# Why does a clean Bethe lattice have the level density of a random matrix?

**Question.** For $N\times N$ random Hermitian matrices with $\langle|H_{ij}|^2\rangle=\lambda^2/N$, I have read that the large-$N$ resolvent obeys $G=1/(E-\lambda^2G)$, and that this gives a semicircular density of states, Catalan numbers as moments and a central level spacing $\pi\lambda/N$. I have also read that a Bethe lattice with hopping $t/\sqrt K$ has the same semicircle for large $K$, although nothing in it is random. How does one derive all this, and why do the two agree?

---

**Answer.** Both problems lead to the same quadratic equation. In each, a site couples to many others, and the squared couplings sum to a fixed number: $N\cdot\lambda^2/N=\lambda^2$ on average for the matrix, $K\cdot t^2/K=t^2$ for a branch of the tree.

## Premises and conventions

- $H$ is a Gaussian Hermitian matrix with probability density proportional to $\exp[-N\,\mathrm{Tr}H^2/(2\lambda^2)]$. Its independent elements then have zero mean and $\langle|H_{ij}|^2\rangle=\lambda^2/N$, including $i=j$.
- The resolvent is $G(z)=(z-H)^{-1}$ with $\eta=\mathrm{Im}\,z>0$, and $g=\frac1N\mathrm{Tr}\,G$.
- The density per level, normalised to 1, is $\rho(E)=-\frac1\pi\mathrm{Im}\,g(E+i0)$, with $N\to\infty$ taken before $\eta\to0$.

For any unit vector $e$, $\mathrm{Im}\langle e|G|e\rangle=-\eta\,\|Ge\|^2<0$. Also $\|G\|\le1/\eta$, because $H$ has real eigenvalues.

## Step 1: an identity for every $N$

The trace of $(z-H)G=1$, divided by $N$ and averaged, reads

$$z\langle g\rangle=1+\frac1N\sum_{ij}\langle H_{ij}G_{ji}\rangle .$$

Integrating by parts over the Gaussian weight gives

$$\langle H_{ij}F\rangle=\frac{\lambda^2}{N}\Big\langle\frac{\partial F}{\partial H_{ji}}\Big\rangle ,$$

where $H_{ij}$ and $H_{ji}$ count as independent variables in the derivative. The reason is that the weight depends on an off-diagonal pair through $\exp(-NH_{ij}H_{ji}/\lambda^2)$, whose derivative with respect to $H_{ji}$ brings down $-NH_{ij}/\lambda^2$. A diagonal element has the weight $\exp[-NH_{ii}^2/(2\lambda^2)]$ and obeys the same rule.

From $\delta G=G\,\delta H\,G$ follows $\partial G_{ji}/\partial H_{ji}=G_{jj}G_{ii}$. Therefore

$$z\langle g\rangle=1+\frac{\lambda^2}{N^2}\sum_{ij}\langle G_{ii}G_{jj}\rangle=1+\lambda^2\langle g^2\rangle .$$

## Step 2: closing the equation

We need $\langle g^2\rangle\to\langle g\rangle^2$. The Gaussian Poincaré inequality states that a smooth function of independent Gaussian variables has a variance no larger than the sum of each variable's variance times the mean squared modulus of the corresponding derivative.

Here $\delta g=\frac1N\mathrm{Tr}(G^2\delta H)$. The diagonal elements have variance $\lambda^2/N$; the real and imaginary parts of the off-diagonal ones have variance $\lambda^2/(2N)$ each. For a pair $i<j$ the two derivatives are $[(G^2)_{ji}+(G^2)_{ij}]/N$ and $i[(G^2)_{ji}-(G^2)_{ij}]/N$ (the prefactor $i$ being the imaginary unit). Their squared moduli add to $2[|(G^2)_{ij}|^2+|(G^2)_{ji}|^2]/N^2$. Summing over all variables,

$$\langle|g-\langle g\rangle|^2\rangle\le\frac{\lambda^2}{N^3}\big\langle\mathrm{Tr}\,G^2(G^2)^\dagger\big\rangle\le\frac{\lambda^2}{N^2\eta^4}.$$

Since $|\langle g^2\rangle-\langle g\rangle^2|$ is bounded by this variance, it vanishes as $N\to\infty$ at fixed $z$. Every limit point $G$ of the bounded sequence $\langle g\rangle$ (from here on a number, no longer a matrix) thus satisfies

$$\boxed{zG=1+\lambda^2G^2\quad\Longleftrightarrow\quad G=\frac{1}{z-\lambda^2G}}$$

The two roots have product $1/\lambda^2$, so their imaginary parts have opposite signs or both vanish. A real root is impossible, because $z=1/G+\lambda^2G$ is not real. Exactly one root therefore has $\mathrm{Im}\,G<0$. The limit inherits $\mathrm{Im}\,G\le0$, so it is this root, and the whole sequence converges to it.

## Step 3: the semicircle

Because $|G|\le1/\eta$, the boxed equation gives $zG\to1$ as $\eta\to\infty$ along the imaginary axis. The limiting density thus has total weight 1, and by the Stieltjes continuity theorem the averaged level densities converge weakly to it.

Now let $z\to E$ on the real axis. The roots of the quadratic depend continuously on $z$. For $|E|<2\lambda$ they form a conjugate pair, and the one with negative imaginary part is

$$G(E+i0)=\frac{E-i\sqrt{4\lambda^2-E^2}}{2\lambda^2}.$$

For $|E|\ge2\lambda$ both roots are real. Hence

$$\boxed{\rho(E)=\frac{\sqrt{4\lambda^2-E^2}}{2\pi\lambda^2}\quad(|E|\le2\lambda),\qquad\rho(E)=0\quad(|E|>2\lambda)}$$

## Step 4: moments and central spacing

Let $m_n=\int E^n\rho(E)\,dE$. For $|z|>2\lambda$ we may expand $G=\sum_n m_n z^{-n-1}$. The odd moments vanish because $\rho$ is even. Comparing powers of $1/z$ in $zG=1+\lambda^2G^2$ gives

$$m_{2k+2}=\lambda^2\sum_{j=0}^{k}m_{2j}\,m_{2k-2j},\qquad m_0=1 .$$

With $m_{2k}=\lambda^{2k}C_k$ this becomes $C_{k+1}=\sum_jC_jC_{k-j}$ with $C_0=1$, the recursion of the Catalan numbers 1, 1, 2, 5, … . Its generating function $c(x)=\sum_kC_kx^k$ obeys $c=1+xc^2$. The root finite at $x=0$ is $c=(1-\sqrt{1-4x})/(2x)$, and the binomial series then gives

$$m_{2k}=\frac{\lambda^{2k}}{k+1}\binom{2k}{k}.$$

So the even moments are Catalan numbers when energy is measured in units of $\lambda$.

For the spacing, take a window around $E=0$ whose width is fixed while $N\to\infty$, and then shrink it. The window width per level gives, to leading order in $1/N$,

$$\Delta=\frac1{N\rho(0)}=\frac{\pi\lambda}{N}.$$

## Step 5: the Bethe lattice

Consider an infinite tree in which every site has $K+1$ neighbours, zero site energy and real hopping element $h=t/\sqrt K$, with $t>0$. Its Hamiltonian is bounded, since the moduli in each row sum to $(K+1)h$.

Solve $(z-H)\psi=e_0$, where $e_0$ is the unit vector on site 0. Then $G_{00}=\psi_0$. On site 0,

$$z\psi_0-h\sum_{j}\psi_j=1 .$$

Without site 0 the tree falls into $K+1$ disconnected, identical branches. Let $\Gamma$ be the resolvent element at the first site of an isolated branch. Site 0 drives that branch with the source $h\psi_0$ on its first site, so $\psi_j=h\Gamma\psi_0$ and

$$G_{00}=\frac1{z-(K+1)h^2\Gamma}=\frac{1}{z-(1+\frac1K)t^2\Gamma}.$$

The first site of a branch has $K$ further neighbours, each of which starts an identical branch. The same elimination gives

$$\Gamma=\frac{1}{z-Kh^2\Gamma}=\frac1{z-t^2\Gamma}$$

for every $K$. This is the random-matrix equation with $\lambda=t$, and $\mathrm{Im}\,\Gamma<0$ selects the same root. As $K\to\infty$ at fixed $z$, the factor $1+1/K$ tends to 1 and $G_{00}\to\Gamma$: the local density of states becomes the semicircle with $\lambda=t$.

**Where the two derivations differ.** In the matrix, self-consistency comes from the vanishing fluctuations of $g$. In the tree, it comes from the identity of a branch with its own sub-branches.

For finite $K$ and $|E|<2t$, insert $t^2\Gamma=(E-is)/2$ with $s=\sqrt{4t^2-E^2}$:

$$G_{00}=\frac{2}{(1-\frac1K)E+i(1+\frac1K)s}.$$

The squared modulus of the denominator is $4(1+\frac1K)^2t^2-4E^2/K$, so

$$\rho_K(E)=-\frac1\pi\mathrm{Im}\,G_{00}=\frac{(1+\frac1K)\sqrt{4t^2-E^2}}{2\pi\left[(1+\frac1K)^2t^2-E^2/K\right]} .$$

## Numerical illustration

Take a model Bethe lattice with assumed parameters $t=$ 0.5 eV and $K=$ 50. The semicircle extends to $\pm2t=\pm$1.00 eV. The local densities per site are:

| $E$ (eV) | $\rho(E)$ for $K\to\infty$ (1/eV) | $\rho_K(E)$ for $K=$ 50 (1/eV) |
|---|---|---|
| 0 | 0.637 | 0.624 |
| 0.9 | 0.277 | 0.290 |

At the centre $\rho_K/\rho=K/(K+1)$, so the finite-$K$ value is lower there; at 0.9 eV it is higher.

Where in the band does a finite $K$ lower the density of states, and where does it raise it? The ratio $\rho_K(E)/\rho(E)$ is plotted for several $K$ at $t=$ 0.5 eV, for positive energies only, since both densities are even in $E$. Each curve starts below 1 at the centre, crosses 1 slightly above $E=t$ and is highest towards the band edge, and with growing $K$ the curves flatten towards the semicircle's constant 1.

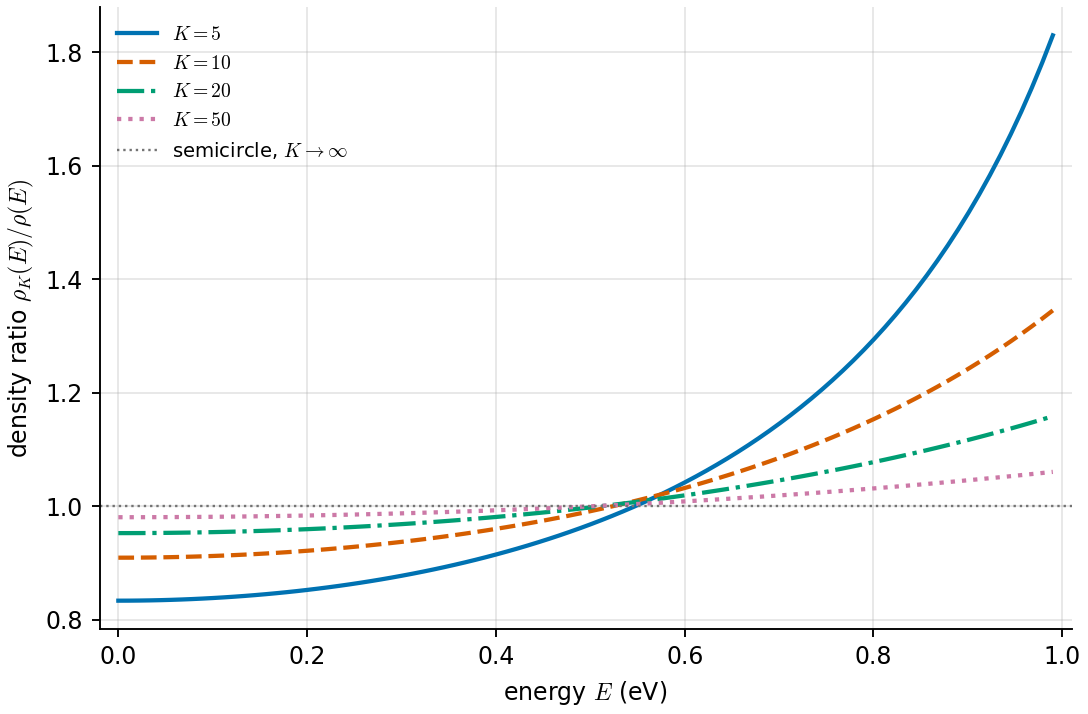

A random matrix with $\lambda=t$ and an assumed $N=$ 1000 levels shares the limiting semicircle. Its central spacing, from the leading large-$N$ formula, is $\Delta=\pi t/N=$ 1.57 meV.